\section*{Clamping force and opening temperature of a non-conductive film joint}

\paragraph{Result.}
An adhesive column of area $A_a$ and a nickel bump of area $A_b$ join two rigid plates. At $T_0$, above the adhesive's glass transition $T_g$, they lock with equal height and zero force. The adhesive then cures at $T_0$ with free linear shrinkage $\varepsilon_s>0$.

Premises: small strains, uniaxial stress, no external load, and a contact that carries no tension. $F>0$ denotes adhesive tension and equal bump compression. The bump has constant $E_b,\alpha_b$. The adhesive responds incrementally with $E_r,\alpha_r$ above $T_g$ and $E_g,\alpha_g$ below, where $\alpha_r>\alpha_g>\alpha_b$. With
\begin{equation}
C_i=\frac{1}{E_iA_a}+\frac{1}{E_bA_b},\qquad i=r,g,
\end{equation}
the force at $T\le T_g$ and the opening temperature are
\begin{equation}
F=\frac{\varepsilon_s+(\alpha_r-\alpha_b)(T_0-T_g)}{C_r}
+\frac{(\alpha_g-\alpha_b)(T_g-T)}{C_g},
\label{eq:force}
\end{equation}
\begin{equation}
T_{\mathrm{open}}=T_0+\frac{\varepsilon_s}{\alpha_r-\alpha_b}.
\label{eq:open}
\end{equation}

\paragraph{Data.}
The joint locks at 170 °C and is evaluated at 25 °C. Assumed parameters are $T_g=$ 130 °C, $\varepsilon_s=$ 0.2 \%, $E_g=$ 3 GPa, $E_r=$ 30 MPa, $\alpha_g=$ 60 ppm/K, $\alpha_r=$ 160 ppm/K, $A_a=$ 7500 $\mu\mathrm{m}^2$ and $A_b=$ 2500 $\mu\mathrm{m}^2$.

For nickel, $\alpha_b=$ 13.4 ppm/K (compiled value, Kaye and Laby Online). The compiled room-temperature constants $C_{11},C_{12},C_{44}=$ 248.1, 154.9, 124.2 GPa (Blaschke) give the Voigt averages $K=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$, hence $E_b=9/(1/K+3/G)=$ 239 GPa.

\paragraph{Wrong attempt.}
\textbf{This calculation is wrong.} It uses $E_g,\alpha_g$ at every temperature:
\begin{equation}
F_w=\frac{\varepsilon_s+(\alpha_g-\alpha_b)(T_0-T)}{C_g},\qquad
T_w=T_0+\frac{\varepsilon_s}{\alpha_g-\alpha_b}.
\label{eq:wrong}
\end{equation}
It yields $F_w=$ 190 mN and $T_w=$ 212.9 °C.

\paragraph{Symptom.}
At zero force both columns have their free heights, which must agree at the point of opening. At $T_w>T_g$, however, the free adhesive strain exceeds that of the bump by
\begin{equation}
(\alpha_r-\alpha_b)(T_w-T_0)-\varepsilon_s
=\varepsilon_s\frac{\alpha_r-\alpha_g}{\alpha_g-\alpha_b}>0,
\end{equation}
here 0.429 \%. The contact is already open.

\paragraph{Faulty line.}
Equation~\eqref{eq:wrong} assigns glassy coefficients to the shrinkage at $T_0$ and to all temperature changes above $T_g$.

\paragraph{Mended derivation.}
Let $s$ be the shrinkage accumulated so far. The plates impose equal strain increments:
\begin{equation}
\alpha_a\,dT-ds+\frac{dF}{E_aA_a}
=\alpha_b\,dT-\frac{dF}{E_bA_b}.
\end{equation}
Therefore
\begin{equation}
C\,dF=ds-(\alpha_a-\alpha_b)\,dT,
\label{eq:increment}
\end{equation}
with $C=C_r$ above $T_g$ and $C=C_g$ below. Curing at $T_0$ gives $F=\varepsilon_s/C_r$. Cooling to $T_g$ adds $(\alpha_r-\alpha_b)(T_0-T_g)/C_r$, and cooling on to $T$ adds the last term of \eqref{eq:force}.

After cure $ds=0$, so reheating retraces this path. Above $T_g$,
\begin{equation}
C_rF=\varepsilon_s-(\alpha_r-\alpha_b)(T-T_0),
\end{equation}
which falls to zero at \eqref{eq:open}.

\paragraph{Size of the error.}
The mended values for this model are $F=$ 108 mN and $T_{\mathrm{open}}=$ 183.6 °C. The wrong attempt overstates the force by 82.0 mN, a factor of 1.76, and the opening temperature by 29.3 K.

The mended force is only 1.77 mN on cooling to $T_g$ and builds up almost entirely below it, where it runs parallel to the wrong line; the wrong attempt already gives a large force above $T_g$. The curves show $F$ and $F_w$ after cure against temperature $T$, with $\varepsilon_s=$ 0.2 \% and all other parameters fixed at the data above, and with zero force once the respective contact has opened.

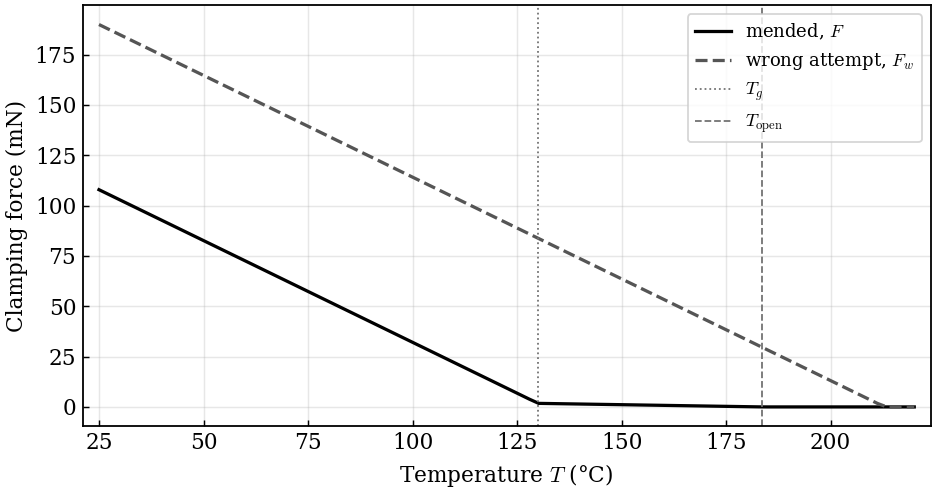

